\section*{How large a time step may an explicit melt simulation take?}

The explicit enthalpy method advances a melting or resolidifying layer from the heat content of each cell. The six problems below derive the largest time step for which this update is monotone and creates no new extremes of enthalpy or temperature. The last problem applies the limit to germanium with 5 nm cells.

\textbf{Premises and conventions.} Heat flows in one dimension. The conductivity $K$ is constant and equal in both phases. The density $\rho$ is also the same in both phases, so cells neither move nor change size. The volumetric heat capacities $C_s=\rho c_s$ of the solid and $C_l=\rho c_l$ of the liquid are positive constants, and
\begin{equation}
C_{\min}=(\rho c)_{\min}=\min(C_s,C_l).
\end{equation}
Melting takes place at one temperature $T_m$ and absorbs the latent heat $L>0$ per volume. Temperature is measured from the melting point, $u=T-T_m$. The enthalpy per volume $H$ is zero for solid at $T_m$, so liquid at $T_m$ has $H=L$.

\subsection*{Problem 1: Temperature from enthalpy}

Write $u$ as a function $\theta(H)$. Then bound the ratio of a temperature difference to the enthalpy difference that belongs to it.

\textbf{Solution.} Below the melting point $H=C_su$. At the melting point $H$ takes any value from $0$ to $L$ while $u=0$. Above it $H=L+C_lu$. Solving each branch for $u$ gives
\begin{equation}
\theta(H)=\frac{\min(H,0)}{C_s}+\frac{\max(H-L,0)}{C_l}.
\label{eq:theta}
\end{equation}
This function is continuous and piecewise linear. Its slopes are $1/C_s$ in the solid, $0$ on the melting plateau and $1/C_l$ in the liquid. No slope is negative and none exceeds $1/C_{\min}$. A difference of $\theta$ is the integral of the slope, so for any two enthalpies $H<H'$
\begin{equation}
0\le\frac{\theta(H')-\theta(H)}{H'-H}\le\frac{1}{C_{\min}}.
\label{eq:secant}
\end{equation}

A pair that spans the plateau shows the role of latent heat. Let one cell be solid at $u=-b$ and the other liquid at $u=a$, with $a,b>0$. Then
\begin{equation}
\frac{\theta(H')-\theta(H)}{H'-H}=\frac{a+b}{C_la+L+C_sb}.
\label{eq:span}
\end{equation}
The latent heat stands in the denominator. A larger $L$ makes the ratio smaller and moves it further below the bound $1/C_{\min}$.

\subsection*{Problem 2: The explicit update}

Divide the layer into cells of width $\Delta x$ and balance the heat of cell $i$ over a time step $\Delta t$, without a heat source.

\textbf{Solution.} The heat flux from cell $i$ to cell $i+1$ is approximated by $K(u_i-u_{i+1})/\Delta x$, with temperatures taken at the start of the step. Per unit area, cell $i$ gains
\begin{equation}
\Delta x\,(H_i^{n+1}-H_i^n)=\Delta t\left[\frac{K(u_{i-1}^n-u_i^n)}{\Delta x}-\frac{K(u_i^n-u_{i+1}^n)}{\Delta x}\right].
\end{equation}
Define
\begin{equation}
\lambda=\frac{K\,\Delta t}{\Delta x^2},
\end{equation}
which has the unit of a volumetric heat capacity. Division by $\Delta x$ and $u=\theta(H)$ give
\begin{equation}
H_i^{n+1}=F(H_{i-1}^n,H_i^n,H_{i+1}^n),
\end{equation}
\begin{equation}
F(p,h,q)=h+\lambda\left[\theta(p)-2\theta(h)+\theta(q)\right].
\label{eq:F}
\end{equation}

At the surface, an insulated end is represented by a mirror cell with $H_0^n=H_1^n$, which makes the flux through the surface zero. At depth, an extra cell $N+1$ is held at a fixed enthalpy $H_B$. Its centre lies one full spacing $\Delta x$ beyond the centre of cell $N$. With these two conventions every cell from $1$ to $N$ obeys the same formula \eqref{eq:F}.

\subsection*{Problem 3: When is the update monotone?}

An update is monotone if raising any of the old enthalpies never lowers a new one. Find the time steps for which \eqref{eq:F} has this property for all enthalpy data.

\textbf{Solution.} Since $\theta$ is nondecreasing and $\lambda>0$, $F$ is nondecreasing in both neighbours $p$ and $q$ for any time step. The condition comes from the cell itself. The part of $F$ that depends on $h$ is
\begin{equation}
g(h)=h-2\lambda\,\theta(h).
\end{equation}
It is continuous and piecewise linear, with the slopes
\begin{equation}
g'(h)=
\begin{cases}
1-2\lambda/C_s, & h<0 \quad\text{(solid)},\\
1, & 0<h<L \quad\text{(melting)},\\
1-2\lambda/C_l, & h>L \quad\text{(liquid)}.
\end{cases}
\label{eq:slopes}
\end{equation}
Such a function is nondecreasing if and only if none of its slopes is negative. The melting branch has slope $1$ and imposes nothing. The other two branches require $2\lambda\le C_s$ and $2\lambda\le C_l$, which together mean $2\lambda\le C_{\min}$. Inserting $\lambda$ gives the limit
\begin{equation}
\Delta t\le\Delta t^{*}=\frac{(\rho c)_{\min}\,\Delta x^2}{2K}.
\label{eq:limit}
\end{equation}
The latent heat does not appear in it. The condition is both sufficient and necessary: for a larger time step, at least one single-phase branch of $g$ slopes downward.

The mirror cell does not change the limit. In the surface cell $p=h$, so the dependence on $h$ becomes $h-\lambda\theta(h)$. Its slopes are nonnegative whenever $\lambda\le C_{\min}$, which \eqref{eq:limit} already ensures.

\subsection*{Problem 4: The discrete maximum principle}

Let \eqref{eq:limit} hold. Show that a step without heat source creates no new extreme of enthalpy or of temperature.

\textbf{Solution.} Let $m$ and $M$ be the smallest and the largest of the three old enthalpies $p,h,q$. If all three arguments are equal, the bracket in \eqref{eq:F} vanishes, so $F(m,m,m)=m$ and $F(M,M,M)=M$. Monotonicity then gives
\begin{equation}
m=F(m,m,m)\le F(p,h,q)\le F(M,M,M)=M.
\label{eq:dmp}
\end{equation}
The new enthalpy lies between the extremes of the cell and its two neighbours.

For temperature the plateau needs care, because many enthalpies share $u=0$. Let $U$ be the largest of the three old temperatures, and let $H^{+}(U)$ be the largest enthalpy that has the temperature $U$:
\begin{equation}
H^{+}(U)=
\begin{cases}
C_sU, & U<0,\\
L, & U=0,\\
L+C_lU, & U>0.
\end{cases}
\end{equation}
All three old enthalpies are at most $H^{+}(U)$. By \eqref{eq:dmp} the new one is too, so its temperature is at most $U$. The lower bound follows in the same way from the smallest enthalpy that has the lowest old temperature.

Applied to all cells and repeated step by step, the result bounds the whole run. Every $H_i^n$ stays between the smallest and the largest value found among the initial enthalpies and $H_B$. In particular, if these values are all at most zero, no cell ever starts to melt without a heat source.

The same result can be read as an average. Set
\begin{equation}
w_p=\lambda\,\frac{\theta(p)-\theta(h)}{p-h},\qquad
w_q=\lambda\,\frac{\theta(q)-\theta(h)}{q-h},
\end{equation}
with weight zero where the two enthalpies are equal. Then
\begin{equation}
F(p,h,q)=(1-w_p-w_q)\,h+w_p\,p+w_q\,q.
\end{equation}
By \eqref{eq:secant} each neighbour weight lies between $0$ and $\lambda/C_{\min}$, so under \eqref{eq:limit} all three weights are nonnegative. They sum to one. By \eqref{eq:span}, latent heat between two cells reduces the weight of the neighbour, and so leaves more weight on the cell itself. This is why it does not tighten the limit.

\subsection*{Problem 5: Laser heating, and steps beyond the limit}

(a) Add absorbed laser power $S_i^n\ge0$ per volume that does not depend on the state of the cells. What remains of the results? (b) Show that the maximum principle fails for some data if $\Delta t>\Delta t^{*}$.

\textbf{Solution.} (a) The update becomes
\begin{equation}
H_i^{n+1}=F(H_{i-1}^n,H_i^n,H_{i+1}^n)+\Delta t\,S_i^n.
\end{equation}
The source does not depend on $H$, so the update is monotone under the same limit \eqref{eq:limit}. Compare two runs with equal initial and boundary data, where the second has at least as much absorbed power in every cell and step. By induction, its enthalpy is nowhere lower. The liquid fraction of a cell,
\begin{equation}
\varphi_i=\min\left(\max\left(H_i/L,\,0\right),\,1\right),
\end{equation}
is a nondecreasing function of $H_i$. The melt thickness $\Delta x\sum_i\varphi_i$ is therefore at least as large in the second run. A stronger pulse cannot produce a thinner simulated melt.

The maximum principle changes by the heat supplied. If $M^n$ is the largest enthalpy at step $n$, with $H_B$ included, then
\begin{equation}
M^{n+1}\le M^n+\Delta t\,\max_iS_i^n.
\end{equation}

(b) Take the phase whose heat capacity is $C_{\min}$ and define
\begin{equation}
r=\frac{2\lambda}{C_{\min}}=\frac{\Delta t}{\Delta t^{*}}.
\end{equation}
Let both neighbours have the temperature $a$ inside this phase, and let the middle cell be warmer by $d>0$ in the same phase. Its new enthalpy exceeds that of the neighbours by
\begin{equation}
C_{\min}d-2\lambda d=C_{\min}\,(1-r)\,d.
\label{eq:over}
\end{equation}
For $r>1$ this is negative. The middle cell ends with less enthalpy than any of the three cells had before. Since $\theta$ increases strictly inside the phase, its temperature also falls below $a$. Both forms of the maximum principle fail, so \eqref{eq:limit} is necessary for them as well.

Repeated steps can amplify the error. Take a periodic row with an even number of cells, all in this phase, with temperatures $u_i=\bar u+(-1)^iA$. The second difference of the alternating part is $-4(-1)^iA$, so one step multiplies $A$ by
\begin{equation}
1-\frac{4\lambda}{C_{\min}}=1-2r.
\label{eq:alt}
\end{equation}
For $r>1$ its magnitude exceeds one, and the pattern grows in every step for as long as all cells stay in the phase.

\subsection*{Problem 6: Germanium with 5 nm cells}

A germanium melt simulation uses $\Delta x=5$ nm and covers 100 ns. The model takes $K=58\ \mathrm{W\,m^{-1}\,K^{-1}}$, the compiled value for solid germanium (Ioffe Institute, temperature not stated), and assumes that it holds in both phases and at all temperatures. Further assumed parameters are $C_s=2.0$ and $C_l=2.2\ \mathrm{J\,cm^{-3}\,K^{-1}}$, and $L=2500\ \mathrm{J\,cm^{-3}}$.

(a) Find the largest monotone time step. (b) Compare steps of 400 fs and 500 fs for a solid cell 100 K below the melting point whose two neighbours are 200 K below it. Also follow an alternating pattern of amplitude 1 K for ten steps, on a periodic row of solid cells with a mean temperature 200 K below the melting point. (c) Test the role of latent heat on a half-melted cell between two liquid cells that are 100 K above the melting point.

\textbf{Solution.} (a) The solid has the smaller heat capacity, so $C_{\min}=C_s$ and
\begin{equation}
\Delta t^{*}=\frac{C_s\,\Delta x^2}{2K}=431\ \mathrm{fs}.
\end{equation}
The step of 400 fs satisfies the limit and the step of 500 fs violates it. At 400 fs the run takes 250 thousand steps. Halving the cell width would reduce the limit to one quarter, 108 fs. With twice as many cells and four times as many steps at the limit, the number of cell updates would grow eightfold.

The plot below shows $g(h)$ from Problem 3, the part of the update that depends on the cell's own enthalpy, for three time steps with $\Delta x=5$ nm and the values of $K$, $C_s$, $C_l$ and $L$ given above. In the solid, the curve rises for 400 fs, is flat at $\Delta t^{*}$ and falls for 500 fs, where monotonicity is lost. Between $h=0$ and $h=L$ the three curves coincide and rise with slope 1, so the melting plateau sets no limit.

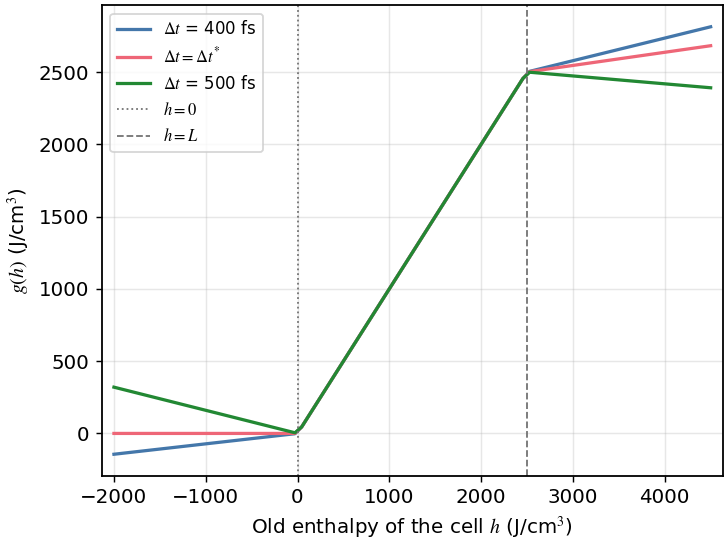

(b) Equation \eqref{eq:over} gives the new temperature of the middle cell, and \eqref{eq:alt}, raised to the tenth power, gives the amplitude of the pattern:

\begin{center}
\begin{tabular}{lcc}
\hline
Time step (fs) & 400 & 500\\
$r=\Delta t/\Delta t^{*}$ & 0.928 & 1.16\\
Middle cell after one step (K below $T_m$) & 193 & 216\\
Alternating amplitude after ten steps (K) & 0.211 & 16.1\\
\hline
\end{tabular}
\end{center}

With the shorter step the middle cell cools towards its neighbours and stays warmer than they were. With the longer step it becomes colder than either neighbour was, although no heat sink is present. The alternating pattern decays in the first case and grows in the second.

(c) With the step of 400 fs, the half-melted cell gains
\begin{equation}
\Delta H=\frac{2K\,\Delta t}{\Delta x^2}\,u_{\mathrm{nb}}=186\ \mathrm{J\,cm^{-3}},
\end{equation}
where $u_{\mathrm{nb}}=100$ K is the temperature of both neighbours relative to $T_m$. Its liquid fraction rises from $1/2$ to 0.574, and its temperature remains at the melting point.

Now repeat the step with one tenth of the latent heat, 250 $\mathrm{J\,cm^{-3}}$, and again a half-melted cell. The same gain $\Delta H$ carries the cell through the rest of the plateau and into the liquid, where it reaches
\begin{equation}
u=\frac{L/20+\Delta H-L/10}{C_l}=27.5\ \mathrm{K}.
\end{equation}
This is still below the temperature of its neighbours, as the maximum principle requires. The time-step limit is the same in both cases. For this germanium model, $\Delta t\le 431$ fs is the condition for a monotone simulation at 5 nm cell width, whatever the latent heat.